# Appendix: First-order nonparabolic shift of a confined level

## Model and conventions

An electron moves along the surface normal $z$ with in-plane wave vector zero, measured from the valley minimum. Its kinetic energy $K\ge 0$ obeys

$$K(1+\alpha K)=\frac{\hbar^2k^2}{2m},\qquad \alpha>0 .$$

Let $T_0=-(\hbar^2/2m)\,d^2/dz^2$, with wave functions that vanish at any hard wall. The Hamiltonian is $K(T_0)+V(z)$, where

$$K(T_0)=\frac{\sqrt{1+4\alpha T_0}-1}{2\alpha}=T_0-\alpha T_0^2+O(\alpha^2).$$

The parabolic problem $(T_0+V)\psi=E\psi$ has a normalised, nondegenerate bound state $\psi$ with finite $\langle T_0^2\rangle$. Averages are taken in this state, and $\delta E$ denotes the shift of first order in $\alpha$.

The triangular well has a hard wall at $z=0$ and $V=fz$ for $z>0$, with $f>0$. Its length unit is $\ell=(\hbar^2/2mf)^{1/3}$, and its levels are $E=\varepsilon f\ell$ with $\mathrm{Ai}(-\varepsilon)=0$.

## An attempt that is wrong

**The following derivation contains an error, and its result for the triangular well is false.**

First-order perturbation theory gives $\delta E=-\alpha\langle T_0^2\rangle$. The mean kinetic energy is $\langle T_0\rangle=E-\langle V\rangle$, so

$$\delta E=-\alpha\langle T_0\rangle^2=-\alpha\,(E-\langle V\rangle)^2 .\qquad\text{(wrong)}$$

In the triangular well $E\propto f\ell\propto f^{2/3}$. The Hellmann–Feynman theorem then gives $\langle V\rangle=f\,dE/df=2E/3$, hence $\langle T_0\rangle=E/3$ and

$$\delta E=-\frac{\alpha E^2}{9}.\qquad\text{(wrong)}$$

In a square well with hard walls and $V=0$ inside, the same formula gives $-\alpha E^2$.

## The symptom

The triangular well can be diagonalised without perturbation theory. In the coordinate $u=z/\ell$ and the energy unit $f\ell$, take the lowest 40 sine functions that vanish at $u=0$ and $u=\Lambda$, with $\Lambda=$ 12. The operator $T_0$ is diagonal in them, with entries $t_n=(n\pi/\Lambda)^2$. The kinetic entries are therefore $(\sqrt{1+4st_n}-1)/(2s)$, where $s=\alpha f\ell$, and the matrix of $u$ is added to them.

For $s=$ 10⁻⁴ the lowest level $E(\alpha)$ yields

$$\frac{E(0)-E(\alpha)}{\alpha E(0)^2}= 0.200 .$$

The attempt predicts $1/9=$ 0.111. The square well cannot reveal this fault: there $T_0\psi=E\psi$, so the mean square and the squared mean coincide.

## The faulty line

The error is the replacement of $\langle T_0^2\rangle$ by $\langle T_0\rangle^2$. Their difference is a variance:

$$\langle T_0^2\rangle-\langle T_0\rangle^2=\big\|(T_0-\langle T_0\rangle)\psi\big\|^2\ge 0 .$$

Since $T_0\psi=(E-V)\psi$, this variance equals $\langle V^2\rangle-\langle V\rangle^2$. It vanishes if and only if $V$ is constant wherever $\psi$ is nonzero, apart from a set of measure zero. In the triangular well $V$ varies, so the attempt makes the downward shift too small.

## The mended derivation

The operator $T_0$ is self-adjoint, and therefore

$$\langle T_0^2\rangle=\|T_0\psi\|^2=\|(E-V)\psi\|^2 .$$

The first-order shift is

$$\boxed{\delta E=-\alpha\,\big\langle(E-V)^2\big\rangle}$$

**Square well.** With $V=0$ between the walls, $\delta E=-\alpha E^2$.

**Triangular well.** Put $x=z/\ell-\varepsilon$. Then $\psi\propto\mathrm{Ai}(x)$ and $E-V=-f\ell x$. The Airy equation $\mathrm{Ai}''=x\,\mathrm{Ai}$ gives

$$\frac{d}{dx}\left[x\,\mathrm{Ai}^2-\mathrm{Ai}'^2\right]=\mathrm{Ai}^2,$$

$$\frac{d}{dx}\left[x^3\mathrm{Ai}^2-x^2\mathrm{Ai}'^2+2x\,\mathrm{Ai}\,\mathrm{Ai}'-\mathrm{Ai}^2\right]=5x^2\mathrm{Ai}^2 .$$

Integrate both from $-\varepsilon$ to $\infty$. The brackets vanish at infinity, and $\mathrm{Ai}(-\varepsilon)=0$ at the wall. The integrals are

$$\int\mathrm{Ai}^2\,dx=\mathrm{Ai}'(-\varepsilon)^2,\qquad \int x^2\mathrm{Ai}^2\,dx=\frac{\varepsilon^2}{5}\,\mathrm{Ai}'(-\varepsilon)^2 .$$

Their ratio gives $\langle x^2\rangle=\varepsilon^2/5$, and so, for every level of the well,

$$\delta E=-\alpha(f\ell)^2\frac{\varepsilon^2}{5}=-\frac{\alpha E^2}{5}.$$

The coefficient $1/5$ agrees with the diagonalisation.

## Size of the error at a gated germanium (111) surface

Consider a model L valley whose long axis is tilted from the surface normal, with an assumed mass $m=$ 0.09 $m_e$ along the normal and an assumed $\alpha=$ 0.3 eV⁻¹. The semiconductor holds a fixed negative charge of 3 × 10¹² elementary charges per cm². This charge is taken to lie deeper than the electron state, with zero field beyond it. The compiled static dielectric constant is 16.2 (Ioffe Institute, 300 K).

Gauss's law gives a uniform surface field of 33.5 MV/m, and $f$ is $e$ times this field. The results for the lowest level are:

| Quantity | Value (meV) |
|---|---:|
| Parabolic level $E$ | 182 |
| Correct shift $-\alpha E^2/5$ | −2.00 |
| Wrong shift $-\alpha E^2/9$ | −1.11 |
| Wrong minus correct shift, $4\alpha E^2/45$ | 0.888 |

The slip places the corrected level too high by 0.888 meV in this model. It retains $5/9$ of the first-order shift, a fraction independent of the field, the mass and $\alpha$.

Replacing $\langle T_0^2\rangle$ by $\langle T_0\rangle^2$ changes the shift of the lowest level from the correct curve to the wrong one, plotted here against the fixed charge density for $m=$ 0.09 $m_e$, $\alpha=$ 0.3 eV⁻¹ and a dielectric constant of 16.2. Both shifts grow in magnitude with the charge, and the gap between them widens although their ratio stays the same.

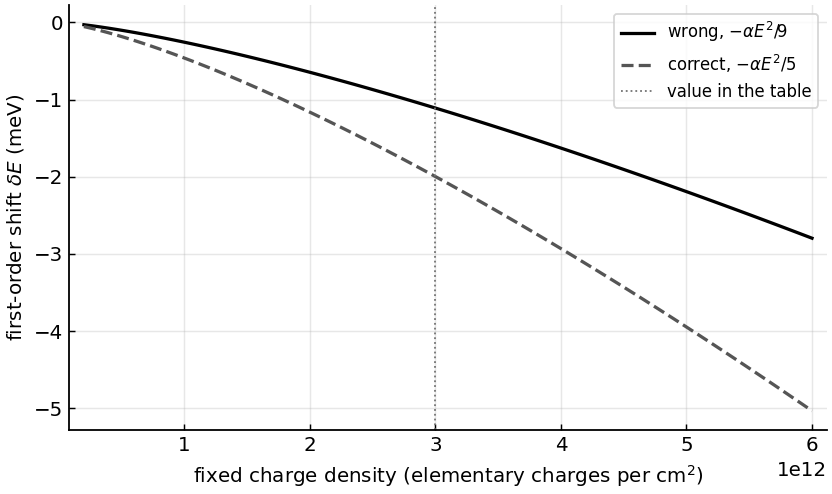

